\section*{Hard rods on a line: the Tonks gas}

\paragraph{Premises and conventions.}
$N$ identical particles of mass $m$ move on a line, obey classical statistics and are in equilibrium at temperature $T$, with $\beta=1/(k_BT)$. Each is a hard rod of length $\sigma$: the potential energy $U$ is infinite if two centres are closer than $\sigma$, and zero otherwise. Hard walls at $0$ and $L>N\sigma$ act on the ends of the rods, so the centres lie in $\sigma/2\le x_i\le L-\sigma/2$. The number density, packing fraction, free length and thermal wavelength are
\begin{equation}
\rho=\frac NL,\qquad \eta=\rho\sigma,\qquad \ell=L-N\sigma,\qquad \Lambda=\frac{h}{\sqrt{2\pi mk_BT}} .
\end{equation}
Each momentum integral, divided by $h$, gives a factor $1/\Lambda$. The canonical partition function is therefore
\begin{equation}\label{eq:def}
Q_N=\frac{Z_N}{\Lambda^N},\qquad Z_N(L)=\frac1{N!}\int dx_1\cdots dx_N\,e^{-\beta U},
\end{equation}
and the free energy is $F=-k_BT\ln Q_N$. The factor $1/N!$ is counted here as part of the configuration integral $Z_N$. The thermodynamic limit means $N,L\to\infty$ at fixed $\rho$, with $0<\eta<1$.

\subsection*{Problem 1. The configuration integral}
Evaluate $Z_N(L)$ and account for each factorial that appears.

\paragraph{Solution. Where the first factorial goes.}
The integrand is 1 on allowed configurations and 0 elsewhere. The allowed region falls into $N!$ pieces, one for each order of the rods along the line. Relabelling maps one piece onto another, so their volumes are equal and their number cancels the $1/N!$ in \eqref{eq:def}. Thus $Z_N$ is the volume of the single piece
\begin{equation}
x_1\ge\frac\sigma2,\qquad x_{i+1}-x_i\ge\sigma,\qquad x_N\le L-\frac\sigma2 .
\end{equation}
Labelled rods that keep one fixed order, counted without a factorial, have the same $Z_N$.

\paragraph{Why the rods can be shrunk to points.}
To the left of the centre of rod $i$ lie $i-1$ whole rods and half of rod $i$. The empty length to its left is
\begin{equation}\label{eq:shift}
y_i=x_i-\left(i-\tfrac12\right)\sigma .
\end{equation}
This change of variables is a translation and has unit Jacobian. It turns the constraints into $0\le y_1\le\dots\le y_N\le\ell$, which describe ordered points on a line of length $\ell$.

\paragraph{Where the second factorial comes from.}
The cube $[0,\ell]^N$ has volume $\ell^N$ and splits into $N!$ congruent pieces, one for each order of the $y_i$. The constraints select one of them, so
\begin{equation}\label{eq:Z}
Z_N(L)=\frac{(L-N\sigma)^N}{N!}.
\end{equation}

\paragraph{Why each rod removes $\sigma$ and not $2\sigma$.}
A rod closes an interval of length $2\sigma$ to the centre of another rod. The intervals closed by neighbouring rods can overlap, however, so their lengths cannot be added; the lengths of the rods themselves can, and these are what \eqref{eq:shift} subtracts. For $N=2$ the count can be made without the shift. Removing the strip $|x_1-x_2|<\sigma$ from a square of side $L-\sigma$ leaves two right triangles with legs $L-2\sigma$. Their total area is $(L-2\sigma)^2$, and division by $2!$ gives \eqref{eq:Z}.

\subsection*{Problem 2. The equation of state}
Find the pressure, relate it to the density of centres at a wall, and decide whether two fluid phases can coexist.

\paragraph{Solution. What pressure means on a line.}
The pressure $P=-(\partial F/\partial L)_{N,T}$ is an energy per length, that is, the mean force on an end wall. From \eqref{eq:Z},
\begin{equation}\label{eq:P}
\beta P=\frac{\partial\ln Z_N}{\partial L}=\frac{N}{L-N\sigma}=\frac{\rho}{1-\eta}.
\end{equation}
No limit has been taken, so \eqref{eq:P} holds for every $N\ge1$ with the stated walls. If the centres, instead of the ends, were confined to a length $L$, then $L+\sigma$ would replace $L$ and the denominator would be $L-(N-1)\sigma$. Both conventions have the same thermodynamic limit.

\paragraph{What the wall feels.}
Fix the first rod in contact with the left wall. The other $N-1$ rods then occupy a line of length $L-\sigma$, whose free length is again $\ell$. The density of centres at contact is
\begin{equation}
\rho_{\mathrm c}=\frac{Z_{N-1}(L-\sigma)}{Z_N(L)}=\frac{\ell^{N-1}}{(N-1)!}\,\frac{N!}{\ell^N}=\frac N\ell=\beta P .
\end{equation}
The force thus obeys the ideal gas law with the contact density in place of the mean density. The factor $1/(1-\eta)$ is the enhancement of the density at the wall.

\paragraph{Why there is no condensation.}
The geometric series turns \eqref{eq:P} into $\beta P=\sum_{n\ge1}\sigma^{n-1}\rho^n$. The virial coefficients are $B_n=\sigma^{n-1}$, and the series converges throughout $0\le\eta<1$. Moreover
\begin{equation}\label{eq:dP}
\frac{\partial(\beta P)}{\partial\rho}=\frac1{(1-\eta)^2}>0 .
\end{equation}
Coexisting phases must have equal pressures, and by \eqref{eq:dP} no two densities share a pressure at a given temperature. Phases of different density therefore cannot coexist.

\subsection*{Problem 3. The chemical potential}
Find the change in free energy on adding one rod at fixed $L>(N+1)\sigma$, and take the thermodynamic limit.

\paragraph{Solution. A difference before a derivative.}
The added rod lowers the free length from $\ell$ to $\ell-\sigma$, so that
\begin{equation}
\frac{Z_{N+1}}{Z_N}=\frac{(\ell-\sigma)^{N+1}}{(N+1)\,\ell^N}.
\end{equation}
With $\mu_N=F_{N+1}-F_N$ this gives
\begin{equation}
\beta\mu_N=\ln\frac{(N+1)\Lambda}{\ell-\sigma}-N\ln\left(1-\frac\sigma\ell\right).
\end{equation}
In the thermodynamic limit $(N+1)/(\ell-\sigma)$ tends to $\rho/(1-\eta)$. The last logarithm tends to zero as $-\sigma/\ell$, but it is multiplied by $N$, and $N\sigma/\ell=\eta/(1-\eta)$ stays finite. Hence
\begin{equation}\label{eq:mu}
\beta\mu=\ln\frac{\rho\Lambda}{1-\eta}+\frac{\eta}{1-\eta}.
\end{equation}
Unlike \eqref{eq:P}, this formula has required the limit.

\paragraph{The term that is lost if $\eta$ is held fixed.}
Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$, gives the free energy per length in the same limit:
\begin{equation}
\frac{\beta F}{L}=\rho\left[\ln\frac{\rho\Lambda}{1-\rho\sigma}-1\right].
\end{equation}
Its derivative with respect to $\rho$ reproduces \eqref{eq:mu}. The term $\eta/(1-\eta)$ comes from differentiating $1-\rho\sigma$: the new rod takes free length away from all the rods already present.

\paragraph{The same term as work.}
By \eqref{eq:P}, $\eta/(1-\eta)=\beta P\sigma$, and so
\begin{equation}\label{eq:muP}
\mu=k_BT\ln(\beta P\Lambda)+P\sigma .
\end{equation}
The first term is the chemical potential of point particles at the same pressure. The second is the work of opening a length $\sigma$ against the force $P$. Differentiation gives $(\partial\mu/\partial P)_T=1/(\beta P)+\sigma=1/\rho$, which is the Gibbs--Duhem relation and confirms that \eqref{eq:P} and \eqref{eq:mu} are consistent.

\subsection*{Problem 4. The gaps}
Find the joint distribution of the empty gaps between rods. Use it to compute the probability that an extra rod, placed at random, overlaps no other.

\paragraph{Solution. A required gap acts like extra rod length.}
There are $N+1$ gaps, counting the two at the walls: $g_0=y_1$, $g_i=y_{i+1}-y_i$ for $1\le i<N$, and $g_N=\ell-y_N$. Require $j$ chosen gaps to exceed the lengths $t_1,\dots,t_j$, whose sum $t$ is less than $\ell$. A further translation like \eqref{eq:shift} removes these lengths and replaces $\ell$ by $\ell-t$ in the volume. The probability of the requirement is therefore
\begin{equation}
\left(1-\frac t\ell\right)^N\longrightarrow\;\prod_{i=1}^{j}e^{-t_i/a},\qquad a=\frac\ell N=\frac{1-\eta}{\rho}=\frac1{\beta P},
\end{equation}
where the arrow denotes the thermodynamic limit at fixed $j$ and $t_i$.

\paragraph{When the gaps become independent.}
At finite $N$ the gaps are correlated, because they add up to $\ell$. In the limit the probability factorises, so any fixed set of gaps is independent, each with the density
\begin{equation}\label{eq:gap}
f(g)=\frac1a\,e^{-g/a},\qquad g\ge0 .
\end{equation}
A gap has mean $a$ and variance $a^2$. Neighbouring centres are a distance $\sigma+g$ apart, with mean $\sigma+a=1/\rho$.

\paragraph{Empty length is not accessible length.}
A gap $g$ offers the centre of an extra rod a length $g-\sigma$ if $g>\sigma$, and nothing otherwise. There are $\rho$ gaps per unit length, so the insertion probability is
\begin{equation}\label{eq:ins}
\Pi=\rho\int_\sigma^\infty(g-\sigma)f(g)\,dg=\rho a\,e^{-\sigma/a}=(1-\eta)\,e^{-\eta/(1-\eta)} .
\end{equation}
The factor $1-\eta$ is the probability that the left end of the trial rod lands in a gap. The exponential is the conditional probability that the gap then continues for at least a length $\sigma$.

\paragraph{A second route to $\mu$.}
In the definition \eqref{eq:def} of $Z_{N+1}$, integrate first over the extra rod. This yields the length accessible to it, whose average over the other rods is $L\Pi$. Hence $Z_{N+1}/Z_N=L\Pi/(N+1)$, and in the limit $\beta\mu=\ln(\rho\Lambda)-\ln\Pi$. Inserting \eqref{eq:ins} returns \eqref{eq:mu}, with one factor of $\Pi$ for each of the two corrections to $\ln(\rho\Lambda)$.

\subsection*{Problem 5. The structure factor}
For $M$ consecutive rods of the infinite system and a wave number $k\ne0$, define
\begin{equation}\label{eq:Sdef}
S(k)=\lim_{M\to\infty}\frac1M\Bigl\langle\Bigl|\sum_{j=1}^{M}e^{ikx_j}\Bigr|^2\Bigr\rangle .
\end{equation}
Find $S(k)$ and its limit $S(0)$ for $k\to0$. Compare $S(0)$ with the fluctuation of the particle number.

\paragraph{Solution. Independence makes a geometric series.}
One step from a centre to the next contributes the mean phase factor
\begin{equation}
\phi=\int_0^\infty e^{ik(\sigma+g)}f(g)\,dg=\frac{e^{ik\sigma}}{1-ika}.
\end{equation}
Since the gaps are independent, $n$ steps contribute $\phi^n$. The square in \eqref{eq:Sdef} contains $M$ diagonal terms and, for each $n$, $M-n$ pairs that are $n$ steps apart, together with their complex conjugates. For $k\ne0$ we have $|\phi|<1$, so the sum converges absolutely and the weights $1-n/M$ may be replaced by 1 in the limit:
\begin{equation}
S(k)=1+2\,\mathrm{Re}\sum_{n=1}^\infty\phi^n=\frac{1-|\phi|^2}{|1-\phi|^2}.
\end{equation}
Multiplying numerator and denominator by $|1-ika|^2=1+k^2a^2$ gives
\begin{equation}\label{eq:Sk}
S(k)=\frac{k^2a^2}{(1-\cos k\sigma)^2+(ka+\sin k\sigma)^2}.
\end{equation}

\paragraph{The order of the limits matters.}
At $k=0$ the expression under the limit in \eqref{eq:Sdef} equals $M$ and diverges. The symbol $S(0)$ therefore means $M\to\infty$ first and $k\to0$ afterwards. In the denominator of \eqref{eq:Sk} the first square is of order $k^4$ and the second is $k^2(a+\sigma)^2+O(k^4)$. Thus
\begin{equation}\label{eq:S0}
S(0)=\frac{a^2}{(a+\sigma)^2}=(1-\eta)^2 .
\end{equation}
This is the variance of the distance between neighbours divided by the square of its mean.

\paragraph{Which particle number fluctuates.}
On a closed line $N$ is fixed. On a line that exchanges rods with a reservoir, the grand canonical variance is $\langle\delta N^2\rangle=\partial\langle N\rangle/\partial(\beta\mu)$ at fixed $T$ and $L$, where $\delta N=N-\langle N\rangle$. Equation \eqref{eq:mu} gives
\begin{equation}\label{eq:dmu}
\rho\,\frac{\partial(\beta\mu)}{\partial\rho}=1+\frac{\eta}{1-\eta}+\frac{\eta}{(1-\eta)^2}=\frac1{(1-\eta)^2}.
\end{equation}
In the thermodynamic limit, therefore, $\langle\delta N^2\rangle/\langle N\rangle=(1-\eta)^2=S(0)$. By \eqref{eq:dP} the same quantity equals $k_BT(\partial\rho/\partial P)_T$, so the gap statistics and the equation of state give the same compressibility.

\subsection*{Problem 6. A channel in contact with a gas}
A rigid straight channel exchanges molecules with an ideal gas at pressure $p_{\mathrm g}$. Inside, each molecular centre is confined to a cross-section of area $A=\pi b^2$ and has the constant energy $-\varepsilon$ relative to the gas. The molecules exclude each other as hard rods through their axial coordinates, with a length $\sigma$ independent of their transverse positions. The internal partition function $\zeta$ of a molecule is the same inside and outside, and $\sigma$, $b$ and $\varepsilon$ do not depend on temperature. Find the loading $\eta$ as a function of $p_{\mathrm g}$ in the thermodynamic limit.

\paragraph{Solution. Single file and constant length are separate premises.}
Hard spheres of diameter $d$ with centres in this cross-section cannot pass each other if $2b<d$. Their axial distance at contact is nevertheless $\sqrt{d^2-r^2}$, which depends on their transverse separation $r$. The premise of a constant $\sigma$ removes this dependence and lets the transverse integrals factor out. Each molecule then multiplies $Q_N$ by $\zeta Ae^{\beta\varepsilon}/\Lambda^2$, where $1/\Lambda^2$ comes from the two transverse momenta. With $\mu$ from \eqref{eq:mu}, the chemical potentials in the channel and in the gas are
\begin{equation}\label{eq:both}
\beta\mu_{\mathrm{ch}}=\beta\mu-\beta\varepsilon-\ln\frac{\zeta A}{\Lambda^2},\qquad
\beta\mu_{\mathrm g}=\ln\frac{\beta p_{\mathrm g}\Lambda^3}{\zeta}.
\end{equation}

\paragraph{What is equal on the two sides.}
Exchange of molecules equalises the chemical potentials; the axial force $P$ and the gas pressure $p_{\mathrm g}$ do not even have the same dimension. On setting $\mu_{\mathrm{ch}}=\mu_{\mathrm g}$, both $\zeta$ and $\Lambda$ cancel, and the mass with them. What remains is
\begin{equation}\label{eq:iso}
Kp_{\mathrm g}=we^{w},\qquad w=\frac{\eta}{1-\eta}=\beta P\sigma,\qquad K=\beta A\sigma e^{\beta\varepsilon}.
\end{equation}
The function $we^w$ rises monotonically from 0 to $\infty$ for $w\ge0$, so each pressure has one solution. Its inverse is the principal branch $W$ of the Lambert function, and
\begin{equation}\label{eq:W}
\eta=\frac{W(Kp_{\mathrm g})}{1+W(Kp_{\mathrm g})}.
\end{equation}
For $Kp_{\mathrm g}\to0$ this becomes Henry's law, $\eta\simeq Kp_{\mathrm g}$. Without the work term $P\sigma$ of \eqref{eq:muP} the isotherm would read $Kp_{\mathrm g}=w$. That term thus multiplies the pressure needed for a given loading by $e^w$.

\paragraph{The slope of the isotherm is $S(0)$.}
At fixed temperature \eqref{eq:both} gives $d\ln p_{\mathrm g}=d(\beta\mu)$ in equilibrium. With \eqref{eq:dmu},
\begin{equation}\label{eq:slope}
\left(\frac{\partial\ln\eta}{\partial\ln p_{\mathrm g}}\right)_T=(1-\eta)^2=S(0).
\end{equation}
A logarithmic slope is unchanged when the loading is multiplied by a constant. Within the model, the slope of the adsorbed amount therefore determines $\eta$ without knowledge of $K$ or of the number of channels.

\paragraph{Why the heat does not depend on the loading.}
At fixed $\eta$, equation \eqref{eq:iso} keeps $Kp_{\mathrm g}$ constant. The isosteric heat per molecule, defined by the first equality below, is then
\begin{equation}\label{eq:q}
q=k_BT^2\left(\frac{\partial\ln p_{\mathrm g}}{\partial T}\right)_\eta=-k_BT^2\,\frac{d\ln K}{dT}=\varepsilon+k_BT .
\end{equation}
The loading is absent because every allowed configuration of the rods has $U=0$: crowding changes the entropy and leaves the energy per molecule unchanged.

\subsection*{Problem 7. Methane in single file in AlPO$_4$-5}
Model methane in a channel of AlPO$_4$-5 by the premises of Problem 6. Take the assumed parameters $\sigma=0.40$ nm, $b=0.10$ nm and $\varepsilon=0.20$ eV; the results are those of this model and not measured properties of the material. The molecular mass is 16.04 amu and the temperature is 300 K.

(a) Find the loading, axial force, chemical potential and $S(0)$ at a gas pressure of 100 kPa. (b) Find the pressures that give $\eta=0.2$, 0.4 and 0.6. (c) Test the thermodynamic limit at the pressure of part (a) on a channel of assumed length 40 nm, with the end walls of Problem 1 and free exchange of molecules.

\paragraph{Solution. (a) From the gas to the channel.}
The thermal energy is 25.9 meV, so $\beta\varepsilon=7.74$, and the cross-section is $A=0.0314$ nm$^2$. Equation \eqref{eq:iso} gives the pressure scale $1/K=144$ kPa and $Kp_{\mathrm g}=0.695$. Then $w=W(Kp_{\mathrm g})=0.445$, and \eqref{eq:W} gives
\begin{equation}
\eta=0.308,\qquad \rho=0.770\ \mathrm{nm}^{-1},\qquad a=0.899\ \mathrm{nm}.
\end{equation}
By \eqref{eq:P} the axial force is $P=28.8$ meV/nm, which is 1.45 times that of point particles at the same density. With $\Lambda=0.0252$ nm, the logarithm in \eqref{eq:mu} is $-3.58$ and the work term is $0.445$, so $\beta\mu=-3.13$. A fraction 0.692 of the channel is empty, but by \eqref{eq:ins} a trial molecule fits with the smaller probability $\Pi=0.443$. Equation \eqref{eq:S0} gives $S(0)=0.479$, which by \eqref{eq:slope} is also the logarithmic slope of the isotherm at this pressure. The isosteric heat \eqref{eq:q} is 226 meV.

\paragraph{(b) The cost of filling.}
For a prescribed loading, \eqref{eq:iso} gives the pressure directly as $p_{\mathrm g}=we^w/K$:
\begin{center}
\begin{tabular}{ccccc}
$\eta$ & $P$ (meV/nm) & $S(0)$ & $e^w$ & $p_{\mathrm g}$ (kPa)\\
\hline
0.2 & 16.2 & 0.64 & 1.28 & 46.2\\
0.4 & 43.1 & 0.36 & 1.95 & 187\\
0.6 & 96.9 & 0.16 & 4.48 & 968
\end{tabular}
\end{center}
Tripling the loading from the first row to the last takes 20.9 times the gas pressure. The constant $K$ cancels from this ratio, so it is independent of the three assumed parameters $\sigma$, $b$ and $\varepsilon$.

The plot below shows the isotherm \eqref{eq:W} at $T=300$ K, where $1/K=144$ kPa, with the three rows of the table marked, and the isotherm $Kp_{\mathrm g}=w$ that omits the work term $P\sigma$. Both follow Henry's law at low pressure, but at a given loading the hard rods need a pressure higher by the factor $e^w$, which grows as the channel fills. At $p_{\mathrm g}=1/K$ they reach only $\eta=0.362$, whereas without the work term the channel would be half full.

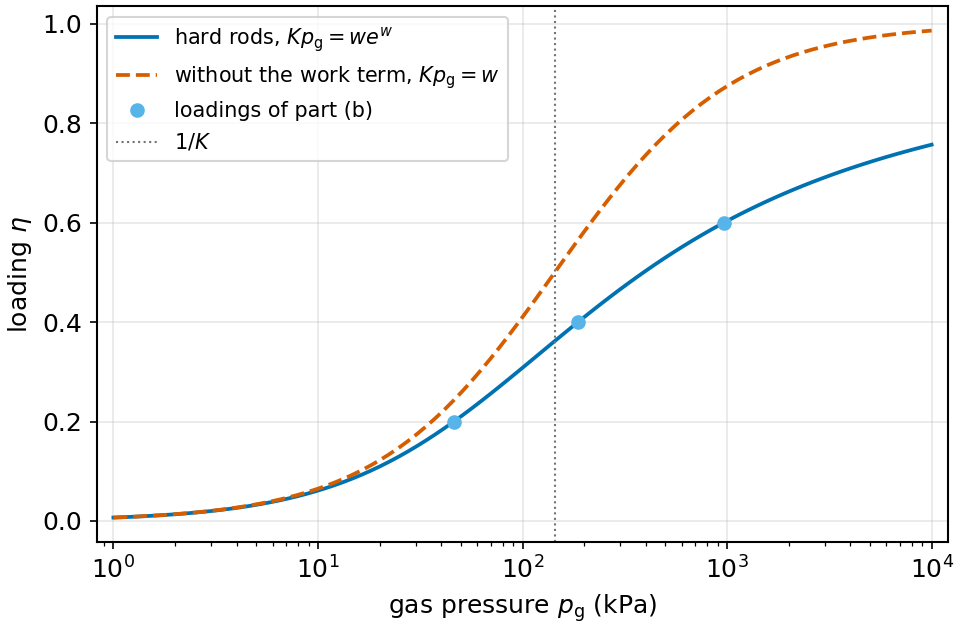

\paragraph{(c) A finite channel.}
Multiply the partition function of $N$ molecules in the channel by $e^{N\beta\mu_{\mathrm g}}$ and use \eqref{eq:Z}. The grand partition function is the finite sum
\begin{equation}
\Xi=\sum_{0\le N<L/\sigma}\frac{(Kp_{\mathrm g})^N}{N!}\left(\frac L\sigma-N\right)^N ,
\end{equation}
and each term divided by $\Xi$ is the probability of its value of $N$. Direct summation gives $\langle N\rangle=30.6$ molecules, against $\rho L=30.8$ from \eqref{eq:W}. It gives $\langle\delta N^2\rangle/\langle N\rangle=0.480$, against $(1-\eta)^2=0.479$. For this model channel at this pressure, the thermodynamic limit reproduces both the methane content and the ratio of its variance to its mean within 1 per cent.